# The fixed-field assumption in microwave heating: ignition and extinction of a germanium film

## Model and conventions

- A germanium model film of thickness $d$ lies on a carrier that shares its temperature $T$. The carrier neither absorbs nor scatters microwaves.
- A plane wave of intensity $I$ (time average) arrives at normal incidence. The walls send no scattered wave back.
- The film has a real conductivity $\sigma(T)\propto e^{-\theta/T}$, with $\theta=E/k$. Its polarisation current is left out, and the field is uniform through its thickness.
- Film and carrier lose the power $B(T^4-T_w^4)$ per unit film area, with constant $B$ and wall temperature $T_w$.
- $E=$ 0.330 eV, half of the gap 0.66 eV (300 K, compiled value, Wing 2021). This is the intrinsic carrier activation energy, taken with a temperature-independent prefactor. The walls are at 300 K.

**Assumption examined:** the field inside the film stays fixed while the film heats up.

## Result with the field fixed

At fixed field the absorbed power is $Ce^{-\theta/T}$, with $C\propto I$. The steady state requires

$$C(T)=B\,(T^4-T_w^4)\,e^{\theta/T}.$$

The folds are the stationary points of this heating curve. Setting $d\ln C/dT=0$ gives

$$\frac{\theta}{T}=\frac{4T^4}{T^4-T_w^4}.$$

**Number of folds.** With $x=T/T_w$ the condition reads $\theta/T_w=4x^5/(x^4-1)$. For $x>1$ the right side has a single minimum, $5^{5/4}$, at $x^4=5$. Here $\theta/T_w=$ 12.8, which lies above that minimum, so there are two folds, $T_1<T_2$, with $T_1^4<5T_w^4<T_2^4$.

**Stability.** At fixed drive, a small temperature rise decays if the loss grows faster with $T$ than the absorbed power. At a steady state this means $d\ln C/dT>0$. The curve rises below $T_1$, falls between the folds and rises above $T_2$. The middle branch is therefore unstable.

- Slowly raised drive: the lower branch ends at $T_1$ (ignition).
- Slowly lowered drive: the upper branch ends at $T_2$ (extinction).

## Where the assumption enters

It enters in the step $C\propto I$, with a factor independent of $T$. The incident wave has a fixed amplitude $\mathcal E_i$, but the film current radiates and opposes it.

A sheet of conductance $G=\sigma d$ carries the current $G\mathcal E$ per unit width. This current radiates a wave of amplitude $-Z_0G\mathcal E/2$ to each side, with $Z_0=\sqrt{\mu_0/\varepsilon_0}$. Hence

$$\mathcal E=\mathcal E_i-\frac{Z_0G}{2}\mathcal E
\quad\Rightarrow\quad
\mathcal E=\frac{\mathcal E_i}{1+u},\qquad u(T)=\frac{Z_0\,\sigma(T)\,d}{2}.$$

With peak amplitudes, $I=|\mathcal E_i|^2/(2Z_0)$, and the absorbed power per area is

$$P=\frac{G|\mathcal E|^2}{2}=\frac{2u}{(1+u)^2}\,I.$$

Energy check: the reflected fraction is $u^2/(1+u)^2$ and the transmitted fraction is $1/(1+u)^2$. Together with $P/I$ they add up to 1.

The fixed-field law is the limit $u\to0$, where $P=2uI\propto e^{-\theta/T}I$.

## First correction

Balance of absorption and loss now gives

$$I(T)=B\,(T^4-T_w^4)\,\frac{(1+u)^2}{2u}.$$

Since $du/dT=u\theta/T^2$, the fold condition becomes

$$\frac{\theta}{T}\,\frac{1-u}{1+u}=\frac{4T^4}{T^4-T_w^4}.$$

To first order in $u$ the new factor is $1-2u$. Define

$$F(T)=\frac{\theta}{T}-\frac{4T^4}{T^4-T_w^4}.$$

The condition is then $F(T)=2u\theta/T$. Expand about an old fold $T_i$, where $F(T_i)=0$:

$$F'(T_i)\,\delta T_i=2u_i\frac{\theta}{T_i},\qquad u_i=u(T_i).$$

Differentiate $F$ and use $F(T_i)=0$ to simplify:

$$T_iF'(T_i)=\frac{\theta}{T_i}\,\frac{5T_w^4-T_i^4}{T_i^4-T_w^4}.$$

The shift follows:

$$\boxed{\frac{\delta T_i}{T_i}=2u_i\,\frac{T_i^4-T_w^4}{5T_w^4-T_i^4}}$$

**Signs.** The denominator is positive at $T_1$ and negative at $T_2$. Ignition moves up, extinction moves down, and the unstable temperature interval shrinks.

**Intensity at the folds.** The correction adds $2\ln(1+u)$ to $\ln I$. The uncorrected $\ln I$ is stationary at the fold, so the temperature shift adds nothing in first order. The fold intensity therefore rises by the fraction $2u_i$.

## Size in the germanium model

Assumed film data: conductivity 2 S/m at the wall temperature and thickness $d=$ 10 nm. Then $u(T_w)=$ 3.77 × 10⁻⁶, and

$$u(T)=u(T_w)\,\exp\!\left[\theta\left(\frac1{T_w}-\frac1T\right)\right].$$

The row "full shift" solves the fold condition with the factor $(1-u)/(1+u)$ unexpanded.

| Quantity | Ignition | Extinction |
|---|---|---|
| Fixed-field fold (K) | 334.0 | 947.8 |
| $u$ at that fold | 1.38 × 10⁻⁵ | 0.0232 |
| First-order shift (K) | 0.00143 | −45.8 |
| Full shift (K) | 0.00143 | −38.0 |
| First-order rise of fold intensity (%) | 0.00276 | 4.63 |

- The same film has very different $u$ at the two folds: $u_2/u_1=\exp[\theta(1/T_1-1/T_2)]=$ 1680. In this model the fixed-field assumption acts mainly on extinction.
- At extinction the first-order shift is larger in magnitude than the full one. The linear formula keeps $u$ at its value at $T_2$, whereas $u$ falls as the fold moves to lower temperature.
- The first-order shift is proportional to $d$ at given conductivity. To keep its magnitude at extinction within 1 % of $T_2$, the film may be at most 2.07 nm thick.

How far does the first-order formula hold at extinction as the film gets thicker? The plot shows the first-order and the full shift of the extinction fold against $d$, with $E=$ 0.330 eV, the walls at 300 K and the conductivity at wall temperature held at 2 S/m. The two curves start out together, but the full shift grows ever more slowly and falls increasingly short of the straight first-order line.

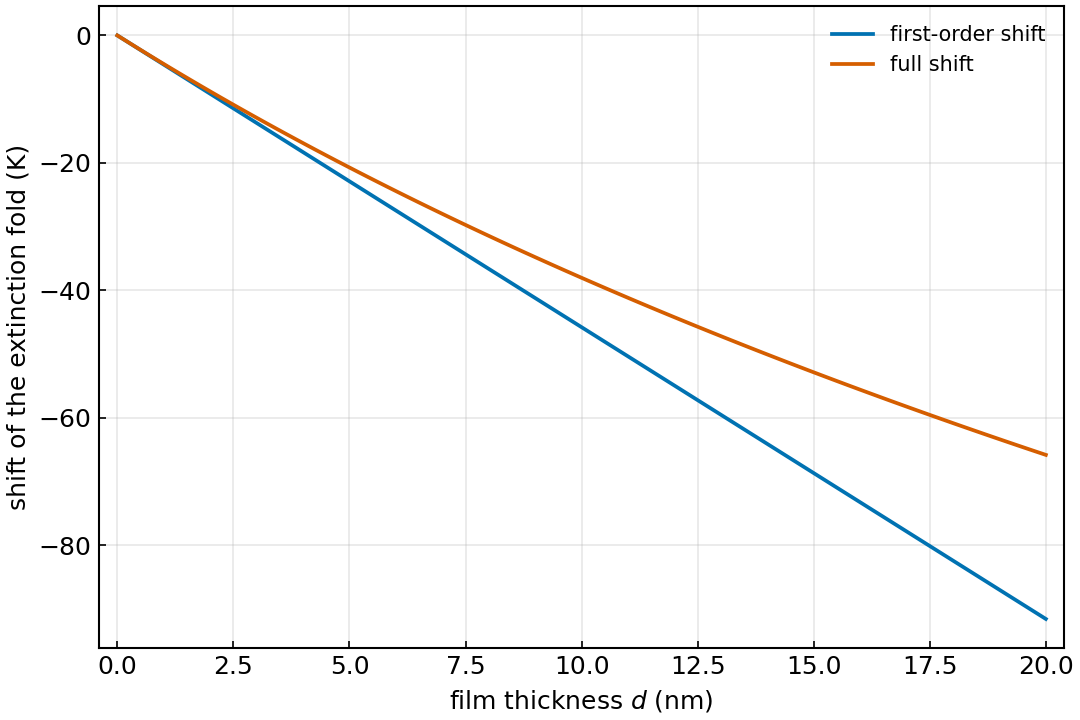

These shifts belong to the model with its assumed conductivity and thickness. The fixed-field fold temperatures depend on $E$ and $T_w$ alone.